\section*{Question: activation energy from the survival of trimethylgallium in a linearly heated stream}

Trimethylgallium enters a horizontal reactor, strongly diluted in a carrier gas. I follow a gas parcel along one streamline. Its temperature is 300 K at the inlet and then rises at the constant rate $b=500$ K/s. At four points on the streamline I have the gas temperature $T$ and the surviving fraction $S$, which is the local mole fraction of trimethylgallium divided by its inlet value. The numbers were made up for this exercise and rounded to three decimals:

\begin{center}
\begin{tabular}{ccc}
point & $T$ (K) & $S$ \\ \hline
1 & 840 & 0.782 \\
2 & 860 & 0.586 \\
3 & 880 & 0.305 \\
4 & 900 & 0.088
\end{tabular}
\end{center}

Each $S$ has an independent standard uncertainty $\sigma_S=0.005$, rounding included. The temperature scale may be shifted by one common offset, with standard uncertainty 3 K. The heating rate was determined separately and has a relative standard uncertainty of 0.04.

I assume first-order loss in the gas with $k(T)=A\,e^{-E/RT}$, no re-formation of the precursor, and no exchange with the wall or with neighbouring streamlines. What are $E$ and $A$? May I read $E$ from the slope of $\ln(-\ln S)$ against $1/T$? And how do the errors in the data reach the two parameters?

\section*{Answer}

The slope of that plot is not $-E/R$, because $-\ln S$ measures the loss accumulated on the way to $T$, while $k$ is the loss rate at $T$. The accumulated loss can be written down in closed form, and the fit then has two parameters, one of which enters linearly.

\subsection*{1. From the rate law to the surviving fraction}

Let the parcel hold an amount $n$ of precursor in a total amount $n_g$ of gas. In the dilute limit the reaction leaves $n_g$ unchanged, so $S=n/n_0$, where $n_0$ is the inlet amount. Thermal expansion changes the concentration but not this ratio. If $X$ denotes the conversion, then $S=1-X$. The rate law is $dS/dt=-kS$, and with $dT=b\,dt$ it integrates to
\begin{equation}
L\equiv-\ln S=\frac{A}{b}\int_{T_0}^{T}e^{-E/RT'}\,dT' .
\label{eq:L}
\end{equation}
Put $x=E/RT$ and substitute $T'=T/t$. With the exponential integrals $E_n(x)=\int_1^\infty e^{-xt}t^{-n}dt$, the integral from zero to $T$ is
\begin{equation}
\int_0^{T}e^{-E/RT'}\,dT'=T\int_1^\infty\frac{e^{-xt}}{t^2}\,dt=T\,E_2(x).
\end{equation}
Equation (\ref{eq:L}) therefore equals $(A/b)[T E_2(x)-T_0E_2(x_0)]$ with $x_0=E/RT_0$. I drop the second term here and compute its size in section 4, once $E$ is known.

A further substitution, $t=1+s/x$, takes the exponential out of $E_2$:
\begin{equation}
L=\frac{RT^2}{bE}\,k(T)\,\varphi(x),\qquad
\varphi(x)=\int_0^\infty\frac{e^{-s}}{(1+s/x)^2}\,ds .
\label{eq:phi}
\end{equation}
Expanding the denominator and using $\int_0^\infty s^ne^{-s}ds=n!$ gives the asymptotic series
\begin{equation}
\varphi=1-\frac{2RT}{E}+6\left(\frac{RT}{E}\right)^2-\dots
\end{equation}
For positive $s/x$ the Taylor remainder of $(1+s/x)^{-2}$ lies between zero and the first omitted term. Hence $1-2/x<\varphi<1-2/x+6/x^2$. The fit below uses the full $E_2$, not the truncated series.

\subsection*{2. What the slope of the plot means}

Write $y=\ln L=\ln(-\ln S)$. Differentiating $T E_2(x)$ with respect to its upper limit $T$ returns the integrand $e^{-x}$, so at fixed $A$ and $E$
\begin{equation}
q\equiv\frac{\partial y}{\partial T}=\frac{e^{-x}}{T E_2(x)}=\frac{E}{RT^2\varphi(x)} .
\label{eq:q}
\end{equation}
Since $d(1/T)=-dT/T^2$, the apparent activation energy is
\begin{equation}
-R\,\frac{\partial y}{\partial(1/T)}=\frac{E}{\varphi(x)}=E+2RT-\frac{2(RT)^2}{E}+\dots
\label{eq:app}
\end{equation}
The plot overestimates $E$ by $2RT$ to leading order. This gives a starting value: take the slope and subtract $2RT$.

\subsection*{3. Weights and the fit equation}

To first order in the error of $S$,
\begin{equation}
\delta y=\frac{\delta S}{S\ln S}=-\frac{\delta S}{SL},\qquad
\sigma_i=\frac{\sigma_S}{S_iL_i},\qquad W_i=\frac1{\sigma_i^2}.
\label{eq:sig}
\end{equation}
The product $SL=L\,e^{-L}$ is largest at $L=1$. A point is thus most informative about $y$ when $S=1/e$, and towards $S\to1$ and $S\to0$ its weight vanishes. Among the four points here, point 3 has the largest weight.

The uncertainty of $y$ is smallest at $S=1/e$ and grows towards both ends of the range, as the plot of $\sigma_S/(SL)$ against $S$ shows for the fixed reading error $\sigma_S=0.005$. Points 2 and 3 lie near the flat bottom of the curve, points 1 and 4 on its rising sides.

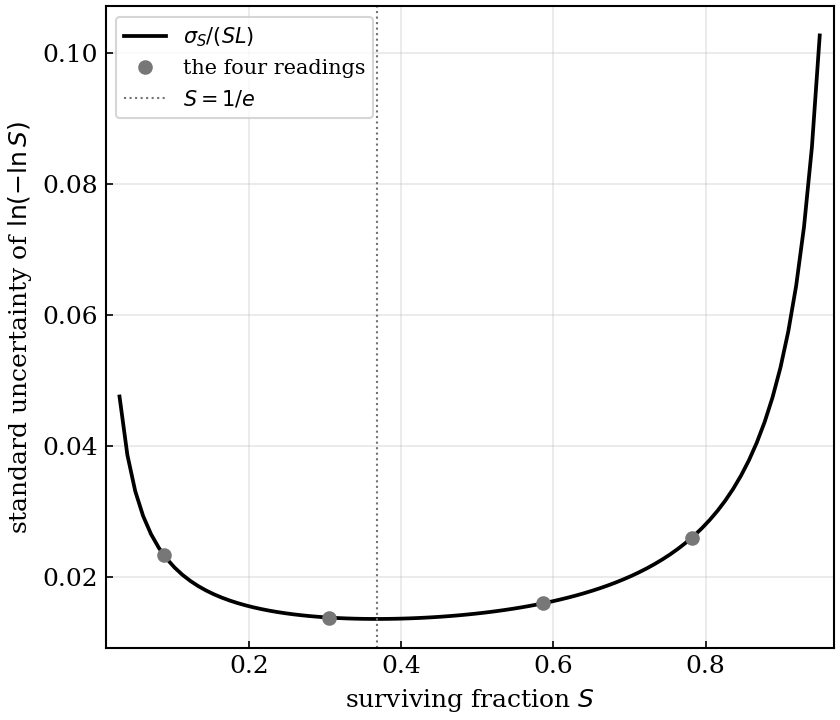

With $\tau=1$ s and $\alpha=\ln(A\tau)$ the model reads
\begin{equation}
y_i=\alpha+g_i(E),\qquad g_i(E)=\ln\frac{T_iE_2(x_i)}{b\tau},\qquad x_i=\frac{E}{RT_i}.
\end{equation}
The derivative with respect to $E$ follows from $dE_2/dx=-E_1$:
\begin{equation}
h_i\equiv-\frac{\partial g_i}{\partial E}=\frac{1}{RT_i}\,\frac{E_1(x_i)}{E_2(x_i)} .
\label{eq:h}
\end{equation}
This $h_i$ is the average of $1/RT'$ over the parcel's history up to $T_i$, each temperature weighted by $k(T')$. Its expansion begins with $1/RT_i+1/E$.

I minimise $\chi^2=\sum_iW_i(y_i-\alpha-g_i)^2$, and a bar denotes the mean with weights $W_i$. Setting the derivative with respect to $\alpha$ to zero gives $\alpha=\bar y-\bar g$. Inserting this into the condition for $E$ leaves one equation in one unknown:
\begin{equation}
F(E)=\sum_iW_i\,(h_i-\bar h)\,(y_i-g_i)=0 .
\label{eq:F}
\end{equation}
Its derivative is
\begin{equation}
D=\sum_iW_i(h_i-\bar h)^2
\label{eq:D}
\end{equation}
plus terms proportional to the residuals. Leaving those out gives the iteration $E\to E-F(E)/D(E)$, whose fixed points are the roots of $F$.

\subsection*{4. The parameters}

A straight line through $y_i$ against $1/RT_i$, with the weights $W_i$, has the slope $-242.6$ kJ/mol. Let $T_b$ be the temperature whose inverse is the weighted mean of the $1/T_i$; it is 871.5 K. Subtracting $2RT_b$ from the apparent energy gives the starting value 228.1 kJ/mol. One step of the iteration takes it to 228.56 kJ/mol, and the root of (\ref{eq:F}) is
\begin{equation}
E=228.56\ \text{kJ/mol},\qquad \log_{10}(A\tau)=14.91.
\end{equation}
The second value follows from $\alpha=\bar y-\bar g$ at this $E$.

The omitted inlet term can now be computed. For point 1 the ratio $T_0E_2(x_0)/[T_1E_2(x_1)]$ is $10^{-26.5}$. For the hotter points it is smaller still, since $T E_2(E/RT)$ increases with $T$. Starting the integral at zero instead of $T_0$ therefore does not affect any printed digit of the fit.

The next table shows how each point takes part. The column $r_i/\sigma_i$ is the residual $r_i=y_i-\alpha-g_i$ in units of its standard uncertainty. The last column, $\epsilon_i$, is the change of $E$ when $S_i$ alone increases by $\sigma_S$, as derived in section 5.

\begin{center}
\begin{tabular}{ccccc}
point & $L_i$ & $\sigma_i$ & $r_i/\sigma_i$ & $\epsilon_i$ (kJ/mol) \\ \hline
1 & 0.246 & 0.0260 & $0.56$ & $2.05$ \\
2 & 0.534 & 0.0160 & $-0.99$ & $1.19$ \\
3 & 1.187 & 0.0138 & $0.82$ & $-0.99$ \\
4 & 2.430 & 0.0234 & $-0.44$ & $-1.92$
\end{tabular}
\end{center}

The minimum is $\chi^2=2.17$, with four data and two parameters. For independent Gaussian errors of the stated size, and a model linear in its parameters over the range of those errors, the probability of a larger value with two degrees of freedom is $e^{-\chi^2/2}=0.34$. This exceeds a rejection level of 0.05, so at that level the data do not contradict the first-order model.

\subsection*{5. How errors in $S$ carry through}

Let the data change by small $\delta y_i$ at fixed weights. Then $F$ changes by $\sum_iW_i(h_i-\bar h)\delta y_i$, and $E$ must move so that $F$ returns to zero. With $dF/dE\simeq D$,
\begin{equation}
\delta E=-\frac1D\sum_iW_i(h_i-\bar h)\,\delta y_i,\qquad
\delta\alpha=\overline{\delta y}+\bar h\,\delta E .
\label{eq:dE}
\end{equation}
The second relation is the variation of $\alpha=\bar y-\bar g$. Inserting $\delta y_i=-\sigma_S/(S_iL_i)=-\sigma_i$ for a single point gives the last column of the table,
\begin{equation}
\epsilon_i=\frac{\sqrt{W_i}\,(h_i-\bar h)}{D}.
\end{equation}
A point colder than the weighted centre has $h_i>\bar h$, so a reading of $S$ that is too high there makes the curve look steeper and raises $E$. At a hot point the same error lowers $E$.

For independent errors the squares add, and $\sum_i\epsilon_i^2=1/D$. The errors $\overline{\delta y}$ and $\delta E$ are uncorrelated, because their covariance is proportional to $\sum_iW_i(h_i-\bar h)=0$. Hence
\begin{equation}
\operatorname{var}E=\frac1D,\qquad
\operatorname{var}\alpha=\frac1{\sum_iW_i}+\frac{\bar h^2}{D},\qquad
\operatorname{cov}(\alpha,E)=\frac{\bar h}{D}.
\end{equation}
The numbers are 3.20 kJ/mol for the standard uncertainty of $E$ and 0.46 for that of $\alpha=\ln(A\tau)$, with a correlation coefficient of 0.9998. The two parameters can therefore not be varied independently within their separate uncertainties.

\subsection*{6. Errors in temperature and heating rate}

Suppose all true temperatures exceed the readings by $\delta T$. By (\ref{eq:q}) each $g_i$ rises by $q_i\,\delta T$, which acts in the fit like $\delta y_i=-q_i\,\delta T$. Equation (\ref{eq:dE}) then gives
\begin{equation}
\delta E=c_T\,\delta T,\qquad c_T=\frac1D\sum_iW_i(h_i-\bar h)\,q_i,\qquad
\delta\alpha=(\bar h\,c_T-\bar q)\,\delta T .
\label{eq:cT}
\end{equation}
A simple estimate shows where $c_T$ comes from. To leading order in $RT/E$ one has $h=1/RT$ and $q=ERh^2$. For a narrow spread of temperatures $q_i-\bar q\simeq2ER\bar h(h_i-\bar h)$, so $c_T\simeq2ER\bar h$. The full sum (\ref{eq:cT}) is 0.542 kJ/mol per kelvin, against 0.540 from the estimate. An offset of 3 K moves $E$ by 1.62 kJ/mol, which is less than the random part.

The heating rate enters through $A/b$ alone. A relative error in $b$ leaves $E$ unchanged and gives $\delta\alpha=\delta b/b$.

With the three sources independent, the combined standard uncertainties $u_E$ and $u_\alpha$ are
\begin{equation}
u_E=\sqrt{\frac1D+(c_Tu_T)^2}=3.6\ \text{kJ/mol},
\end{equation}
\begin{equation}
u_\alpha=\sqrt{\operatorname{var}\alpha+u_b^2+(\bar h c_T-\bar q)^2u_T^2}=0.47,
\end{equation}
where $u_T$ is the uncertainty of the offset and $u_b$ the relative uncertainty of $b$. The result of the inversion is
\begin{equation}
E=(228.6\pm3.6)\ \text{kJ/mol},\qquad
\log_{10}(A\tau)=14.91\pm0.20.
\end{equation}
The apparent energy from the straight line lies 14.1 kJ/mol above this $E$, more than the combined uncertainty. Reading $E$ from the slope would thus be a bias that the error bar does not cover.

\subsection*{7. The rate constant at $T_*$}

The correlation between $\alpha$ and $E$ suggests quoting the rate constant at a suitable temperature. Choose $T_*$ by $1/RT_*=\bar h$ and then hold it fixed. Since $\ln[k(T_*)\tau]=\alpha-\bar hE$, equations (\ref{eq:dE}) and (\ref{eq:cT}) give
\begin{equation}
\delta\ln[k(T_*)\tau]=\overline{\delta y}+\frac{\delta b}{b}-\bar q\,\delta T .
\end{equation}
The error $\delta E$ has dropped out. Here $T_*=846.2$ K and $k(T_*)=6.36$ s$^{-1}$. The relative standard uncertainty from the scatter in $S$ is 0.0090, from the heating rate 0.04, and from the temperature offset 0.115; together they give 0.122. The temperature offset is the largest of the three. A better thermometer calibration would therefore improve $k(T_*)$ most, whereas for $E$ the larger part of the uncertainty comes from the scatter in $S$.

These parameters describe the made-up stream of the question. They hold under the premises used: a dilute parcel, constant $b$, first-order loss with an Arrhenius rate constant, and no exchange with the wall or with neighbouring streamlines.